\section{Response of the diagonal correction to nuclear mass: H$_3^+$ and its isotopologues}

The ions H$_3^+$, H$_2$D$^+$ and D$_2$H$^+$ have the same nuclear charges and therefore the same Born--Oppenheimer potential. The diagonal Born--Oppenheimer correction (DBOC) makes their potentials differ. We derive it in a form in which the masses stand as separate factors, and use that form to predict how the adiabatic potential and the geometry of its minimum respond to isotopic substitution.

\subsection{The Born--Handy formula}

We take the nonrelativistic Hamiltonian without external fields, in laboratory Cartesian coordinates and without separating the centre of mass:
\begin{equation}
H=-\sum_A\frac{\hbar^2}{2M_A}\nabla_A^2+H_e(R).
\end{equation}
Here $M_A$ is the mass of the bare nucleus at $\mathbf R_A$, and $R$ stands for all nuclear positions. The gradient $\nabla_A$ is taken at fixed laboratory positions of the electrons and of the other nuclei. The operator $H_e$ holds the electronic kinetic energy and all Coulomb interactions. Let $\psi$ be an eigenfunction of $H_e$ with eigenvalue $V(R)$, nondegenerate in the region considered, real, normalised and smooth in $R$. Brackets denote integration over the electronic coordinates.

Our premise is the adiabatic approximation, which restricts the total wave function to a product $\psi\,\Phi(R)$. Projecting the nuclear Laplacian on $\psi$ gives
\begin{equation}
\langle\psi|\nabla_A^2(\psi\Phi)\rangle=\nabla_A^2\Phi+2\langle\psi|\nabla_A\psi\rangle\cdot\nabla_A\Phi+\langle\psi|\nabla_A^2\psi\rangle\,\Phi .
\end{equation}
For real $\psi$, differentiating $\langle\psi|\psi\rangle=1$ once gives $\langle\psi|\nabla_A\psi\rangle=0$. Differentiating again gives $\langle\psi|\nabla_A^2\psi\rangle=-\langle\nabla_A\psi|\nabla_A\psi\rangle$, where a scalar product of the gradients is understood. The nuclei therefore move on the adiabatic surface $U=V+E_{\rm DBOC}$, with the Born--Handy formula
\begin{equation}\label{eq:bh}
E_{\rm DBOC}(R)=\sum_A\frac{F_A(R)}{M_A},\qquad
F_A(R)=\frac{\hbar^2}{2}\langle\nabla_A\psi|\nabla_A\psi\rangle\ge0 .
\end{equation}
Since $H_e$ contains no nuclear mass, neither does $\psi$ or $F_A$. One calculation of the functions $F_A$ thus serves all isotopologues, and making a nucleus heavier cannot raise $U$ at any geometry.

As a first application, let one electron at $\mathbf x$ occupy the orbital
\begin{equation}\label{eq:chi}
\chi_A=(\zeta^3/\pi)^{1/2}\,e^{-\zeta|\mathbf x-\mathbf R_A|},\qquad
\langle\nabla_A\chi_A|\nabla_A\chi_A\rangle=\zeta^2 .
\end{equation}
An electron carried along in this way contributes $\hbar^2\zeta^2/2$ to $F_A$. For the hydrogen atom $\zeta=1/a_0$, with $a_0$ the Bohr radius, and the correction is $(m_e/M)E_h/2$, with $E_h$ the hartree. This is the first-order term of the reduced-mass level $-E_h/[2(1+m_e/M)]$.

\subsection{Three nuclei of equal charge}

Label the nuclei 1, 2, 3 and let $r_A$ be the side of the triangle \emph{opposite} nucleus $A$. Each $F_A$ is invariant under translation and rotation of the triangle, so it is a function of the three sides. Exchanging the positions of two nuclei leaves $H_e$ unchanged and changes $\psi$ at most by a sign. Hence one function $f$, symmetric in its last two arguments, gives all three:
\begin{equation}\label{eq:f}
F_1=f(r_1;r_2,r_3),\qquad F_2=f(r_2;r_3,r_1),\qquad F_3=f(r_3;r_1,r_2).
\end{equation}
When nuclei 1 and 2 exchange positions and take their masses with them, $V$ stays the same, but $E_{\rm DBOC}$ changes by
\begin{equation}\label{eq:swap}
(F_2-F_1)\left(\frac1{M_1}-\frac1{M_2}\right).
\end{equation}
For H$_3^+$ the surface $U$ keeps all six permutations of the nuclei as symmetries. For H$_2$D$^+$ and D$_2$H$^+$ it keeps two, the identity and the exchange of the like nuclei, unless $F_1$ and $F_2$ are the same function.

Assume that $V$ has its minimum at the equilateral geometry of side $r_0$. There all three $F_A$ have a common value $F_0$. This value is positive, because a normalisable $\psi$ cannot stay unchanged when all nuclei are translated together. With $\delta r_A=r_A-r_0$, and with $B$ and $C$ the other two nuclei, Eq.~\eqref{eq:f} gives to first order
\begin{equation}\label{eq:lin}
F_A=F_0+a\,\delta r_A+b\,(\delta r_B+\delta r_C),\qquad
F_A-F_B=G\,(\delta r_A-\delta r_B),
\end{equation}
where $a$ and $b$ are the slopes of $F_A$ along the opposite and an adjacent side, and $G=a-b$.

By the same symmetry the quadratic part of $V$, taken to be positive definite, has the form
\begin{equation}
\frac k2\sum_A\delta r_A^2+k'\sum_{A<B}\delta r_A\,\delta r_B .
\end{equation}
To first order in the inverse masses, the minimum of $U$ satisfies
\begin{equation}
k\,\delta r_A+k'(\delta r_B+\delta r_C)+\frac a{M_A}+b\left(\frac1{M_B}+\frac1{M_C}\right)=0 .
\end{equation}
Subtracting two of these equations and writing $k_e=k-k'>0$, we find
\begin{equation}\label{eq:shape}
r_A-r_B=-\frac{G}{k_e}\left(\frac1{M_A}-\frac1{M_B}\right).
\end{equation}
Thus $F_0$ governs the response of $U$ at the equilateral geometry, and $G/k_e$ governs the shape of the triangle at the minimum of $U$.

\subsection{A model electronic function}

To obtain numbers we replace the spatial part of the two-electron singlet by a model function that is real, normalised and has the symmetries used above:
\begin{equation}
\psi=\phi(\mathbf x_1)\phi(\mathbf x_2),\qquad
\phi=\frac{u}{\sqrt N},\qquad
u=\sum_Ac_A\chi_A,\qquad
c_A=e^{\kappa(r_A-r_0)} .
\end{equation}
The $\chi_A$ are the orbitals of Eq.~\eqref{eq:chi}, with a fixed exponent, and $N=\langle u|u\rangle$. For $\kappa>0$ the largest coefficient belongs to the nucleus opposite the longest side, which is the nucleus closest to its two neighbours. We assume $r_0=1.65\,a_0$, $\zeta=1.4/a_0$, $\kappa=\kappa_0=0.2/a_0$ and $k_e=0.2\,E_h/a_0^2$. All energies and lengths computed below belong to this model.

Two orbitals a distance $r$ apart have the overlap
\begin{equation}
S(r)=\left(1+\rho+\tfrac13\rho^2\right)e^{-\rho},\qquad \rho=\zeta r .
\end{equation}
With $S_A=S(r_A)$ the normalisation is
\begin{equation}
N=c_1^2+c_2^2+c_3^2+2\,(c_1c_2S_3+c_1c_3S_2+c_2c_3S_1).
\end{equation}
The two electrons contribute equally to $F_1$, and their cross term vanishes because $\langle\phi|\nabla_1\phi\rangle=0$. Using $\langle u|\nabla_1u\rangle=\frac12\nabla_1N$, we obtain
\begin{equation}\label{eq:F1}
F_1=\hbar^2\left[\frac{T}{N}-\frac{|\nabla_1N|^2}{4N^2}\right],\qquad
T=\langle\nabla_1u|\nabla_1u\rangle .
\end{equation}
Moving nucleus 1 changes $r_2$ and $r_3$. The unit vectors $\mathbf e_2=\nabla_1r_2$ and $\mathbf e_3=\nabla_1r_3$ have the scalar product $\gamma=(r_2^2+r_3^2-r_1^2)/(2r_2r_3)$, and
\begin{equation}
\nabla_1u=c_1\nabla_1\chi_1+\kappa\,(c_2\chi_2\,\mathbf e_2+c_3\chi_3\,\mathbf e_3).
\end{equation}
Let a prime on $S$ denote $d/dr$, and let $\partial_A=\partial/\partial r_A$. Since $\langle\nabla_1\chi_1|\chi_2\rangle=S_3'\mathbf e_3$ and $\langle\nabla_1\chi_1|\chi_3\rangle=S_2'\mathbf e_2$,
\begin{align}
T&=c_1^2\zeta^2+2\kappa\gamma c_1(c_2S_3'+c_3S_2')+\kappa^2(c_2^2+c_3^2+2\gamma c_2c_3S_1),\label{eq:T}\\
|\nabla_1N|^2&=(\partial_2N)^2+(\partial_3N)^2+2\gamma\,\partial_2N\,\partial_3N .
\end{align}

At the equilateral geometry $c_A=1$, $\gamma=1/2$ and $N=N_0=3+6S$; from here on $S$, its derivatives and $\rho$ are taken at $r_0$. Define
\begin{equation}
\begin{aligned}
n&=\partial_AN=2\kappa(1+2S)+2S',\\
p&=\partial_1^2N-\partial_1\partial_2N=2\kappa^2(2+S)-4\kappa S'+2S''.
\end{aligned}
\end{equation}
Then $|\nabla_1N|^2=3n^2$. The terms linear in $\kappa$ cancel in Eq.~\eqref{eq:F1}, leaving
\begin{equation}\label{eq:F0}
F_0=\hbar^2\left[\frac{\zeta^2+\kappa^2(1-S)}{N_0}-\frac{3S'^2}{N_0^2}\right].
\end{equation}
The slope $G$ is $\mathcal DF_1$, with $\mathcal D=\partial_1-\partial_2$. At this geometry $\mathcal DN=0$, $\mathcal D\gamma=-3/(2r_0)$ and $\mathcal D|\nabla_1N|^2=-3n(p+n/r_0)$, so that
\begin{equation}\label{eq:G}
\begin{aligned}
G&=\hbar^2\left[\frac{\mathcal DT}{N_0}+\frac{3n\,(p+n/r_0)}{4N_0^2}\right],\\
\mathcal DT&=2\kappa\zeta^2-\kappa\left(\frac{6S'}{r_0}+S''\right)+\kappa^2\left(2S'-\frac{3S}{r_0}\right)-\kappa^3(2+S).
\end{aligned}
\end{equation}

For the predictions we use a simpler estimate. It keeps the first term of Eq.~\eqref{eq:T}, in which the nucleus carries its own orbital along, and drops the other contributions to Eq.~\eqref{eq:F1}:
\begin{equation}\label{eq:est}
F_A^{\rm est}=\frac{\hbar^2\zeta^2c_A^2}{N},\qquad
F_0^{\rm est}=\frac{\hbar^2\zeta^2}{N_0},\qquad
G^{\rm est}=2\kappa F_0^{\rm est}.
\end{equation}
With $S=0.505$ and $N_0=6.03$, this gives $F_0^{\rm est}=0.325\,\hbar^2/a_0^2$ and $G^{\rm est}=0.130\,\hbar^2/a_0^3$.

\subsection{Question}

Start from H$_3^+$ at the equilateral geometry. Take the masses of the proton, deuteron and triton as $m_p=1.007276$~amu, $m_d=2.013553$~amu and $m_t=3.015501$~amu. Predict the sign and size of the response to each of the following changes, first by reasoning and then by calculation.
\begin{enumerate}
\item[(a)] Protons are replaced by deuterons, one at a time, at fixed geometry. How does the energy $U$ change?
\item[(b)] One side of the triangle is lengthened or shortened by $0.1\,a_0$. At which corner does a single deuteron give the lower energy?
\item[(c)] After substitution the triangle relaxes to the minimum of $U$. What shape does it take?
\item[(d)] The parameter $\kappa$ is doubled, set to zero or reversed. What happens to the answers to (a) and (c)?
\end{enumerate}
Energies are quoted as wavenumbers $E/hc$, and we abbreviate
\begin{equation}
\Delta=\frac1{m_p}-\frac1{m_d}=\frac{0.4998}{m_p}.
\end{equation}

\subsection{(a) Deuteration at fixed geometry}

\emph{Reasoning.} Each nucleus supplies one third of the correction of H$_3^+$. A deuteron has about twice the proton's mass, so each substitution removes about half of one third. The energy should fall in equal steps of about one sixth of the initial correction, each near $-F_0^{\rm est}/(2m_p)$, or $-19.4$~cm$^{-1}$.

\emph{Calculation.} Equation~\eqref{eq:F0} gives $F_0=0.318\,\hbar^2/a_0^2$. With $j$ deuterons, Eq.~\eqref{eq:bh} becomes
\begin{equation}
E_{\rm DBOC}=F_0\left(\frac3{m_p}-j\Delta\right).
\end{equation}
\begin{center}
\begin{tabular}{lcccc}
\hline
 & H$_3^+$ & H$_2$D$^+$ & D$_2$H$^+$ & D$_3^+$\\
\hline
$E_{\rm DBOC}$ (cm$^{-1}$) & $114.0$ & $95.0$ & $76.0$ & $57.0$\\
\hline
\end{tabular}
\end{center}
Each step is $-19.0$~cm$^{-1}$, a decrease by $16.66$\,\% of the H$_3^+$ value. The equality of the steps and their relative size $(1-m_p/m_d)/3$ follow from the factorisation and the symmetry, whatever the value of $F_0$.

\subsection{(b) Changing one side}

\emph{Reasoning.} Put $r_1=r_0+d$ and $r_2=r_3=r_0$. The potential $V$ is the same wherever the deuteron sits, and the deuteron lowers $U$ by $F_A\Delta$, so its best place is the corner with the largest $F_A$. For $d>0$ the orbital on nucleus 1 gains weight, and Eq.~\eqref{eq:est} gives $F_1>F_2$. The deuteron should favour the corner opposite the lengthened side. For $d<0$ the preference should reverse. The size of the splitting should be near $G^{\rm est}|d|\Delta$, or $0.78$~cm$^{-1}$.

\emph{Calculation.} By Eqs.~\eqref{eq:swap} and \eqref{eq:lin},
\begin{equation}
\varepsilon=U(\text{D at 1})-U(\text{D at 2})=-(F_1-F_2)\,\Delta=-G\,d\,\Delta+O(d^2).
\end{equation}
Equation~\eqref{eq:G} gives $G=0.156\,\hbar^2/a_0^3$, so the linear term has the magnitude $0.931$~cm$^{-1}$. Evaluating Eqs.~\eqref{eq:f} and \eqref{eq:F1} at the distorted geometries gives $\varepsilon=-0.952$~cm$^{-1}$ for the lengthened side and $\varepsilon=+0.910$~cm$^{-1}$ for the shortened side. Both signs are as predicted. Two configurations with the same Born--Oppenheimer energy have different adiabatic energies, which is the lowering of symmetry expressed by Eq.~\eqref{eq:swap}.

\subsection{(c) Letting the triangle relax}

\emph{Reasoning.} Let nucleus 1 be the unlike one. A distortion with $\delta r_1+\delta r_2+\delta r_3=0$ leaves $F_1+F_2+F_3$ unchanged to first order. It lowers the energy if it transfers part of this sum from light to heavy nuclei. In H$_2$D$^+$ the coefficient on the deuteron should therefore grow, and the H--H side should become longer than the H--D sides. In D$_2$H$^+$ the unlike nucleus is the light one, so the D--D side should become shorter than the H--D sides. The two distortions should have equal magnitude, near $G^{\rm est}\Delta/k_e=9.4$~fm. A triton in place of the deuteron of H$_2$D$^+$ should increase the effect by about $(1-\frac13)/(1-\frac12)=\frac43$.

\emph{Calculation.} Equation~\eqref{eq:shape} gives $r_2=r_3$ and the following differences.
\begin{center}
\begin{tabular}{lccc}
\hline
Ion & Side $r_1$ & Sides $r_2=r_3$ & $r_1-r_2$ (fm)\\
\hline
H$_2$D$^+$ & H--H & H--D & $+11.2$\\
D$_2$H$^+$ & D--D & H--D & $-11.2$\\
H$_2$T$^+$ & H--H & H--T & $+15.0$\\
\hline
\end{tabular}
\end{center}
The minimum is an isosceles triangle, of symmetry $C_{2v}$ in place of $D_{3h}$. The ratio of the triton to the deuteron effect is $1.333$. The response saturates, since it is linear in $1/M_1$: as $M_1\to\infty$ beside two protons, it tends to $2.00$ times that of H$_2$D$^+$.

With three different masses, as in HDT$^+$, the same equation gives a scalene triangle. The H--D side exceeds the H--T side by $3.73$~fm, and the H--T side exceeds the D--T side by $11.2$~fm.

\subsection{(d) Changing the response of the coefficients}

\emph{Reasoning.} In Eq.~\eqref{eq:est}, $F_0^{\rm est}$ is independent of $\kappa$, whereas $G^{\rm est}$ is proportional to it. The energy step of (a) should therefore change little. The distortion of (c) should double when $\kappa$ doubles, nearly vanish at $\kappa=0$, and change sign with $\kappa$.

\emph{Calculation.} We evaluate Eqs.~\eqref{eq:F0} and \eqref{eq:G} at fixed $r_0$, $\zeta$ and $k_e$.
\begin{center}
\begin{tabular}{cccc}
\hline
$\kappa$ & Step $-F_0\Delta$ (cm$^{-1}$) & $G$ ($\hbar^2/a_0^3$) & $r_1-r_2$ in H$_2$D$^+$ (fm)\\
\hline
$2\kappa_0$ & $-19.6$ & $0.3074$ & $22.13$\\
$\kappa_0$ & $-19.0$ & $0.1558$ & $11.22$\\
$0$ & $-18.8$ & $0.0024$ & $0.18$\\
$-\kappa_0$ & $-19.0$ & $-0.1528$ & $-11.01$\\
\hline
\end{tabular}
\end{center}
Doubling $\kappa$ increases the magnitude of the step by $3.1$\,\% and multiplies the distortion by $1.97$. At $\kappa=0$, $1.6$\,\% of the distortion remains. This remainder comes from the normalisation term of Eq.~\eqref{eq:F1}, which the estimate dropped:
\begin{equation}
G\big|_{\kappa=0}=\frac{3\hbar^2S'}{N_0^2}\left(S''+\frac{S'}{r_0}\right)
=\frac{\hbar^2\zeta^3}{3N_0^2}\,\rho(1+\rho)(2+2\rho-\rho^2)\,e^{-2\rho}.
\end{equation}
It is positive for $\rho<1+\sqrt3$, a condition met by the model value $\rho=2.31$.

Reversing $\kappa$ leaves the step unchanged, because Eq.~\eqref{eq:F0} is even in $\kappa$, but it reverses the distortion. The correction at the equilateral geometry therefore does not determine which side becomes the longer one. That is decided by the sign of $G$, while the equal and opposite distortions of H$_2$D$^+$ and D$_2$H$^+$ follow from Eq.~\eqref{eq:shape} for every value of $G$.

Compared with the estimate of Eq.~\eqref{eq:est}, the full slope of Eq.~\eqref{eq:G} gives H$_2$D$^+$ a distortion $r_1-r_2$ that rises more steeply with $\kappa$ but is still nearly linear, as the plot shows for fixed $r_0=1.65\,a_0$, $\zeta=1.4/a_0$ and $k_e=0.2\,E_h/a_0^2$. At $\kappa_0$ the estimate falls short by 17\,\%. The curve for D$_2$H$^+$ is the mirror image of that for H$_2$D$^+$, the curve for H$_2$T$^+$ is steeper by the factor 1.333, and all three change sign together close to $\kappa=0$.

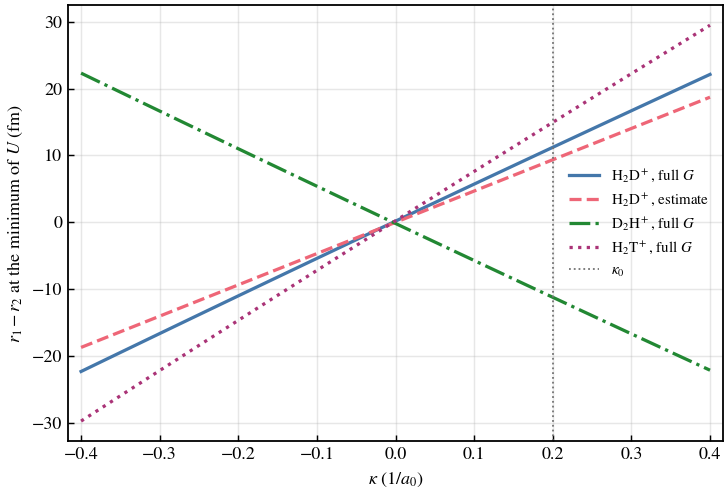

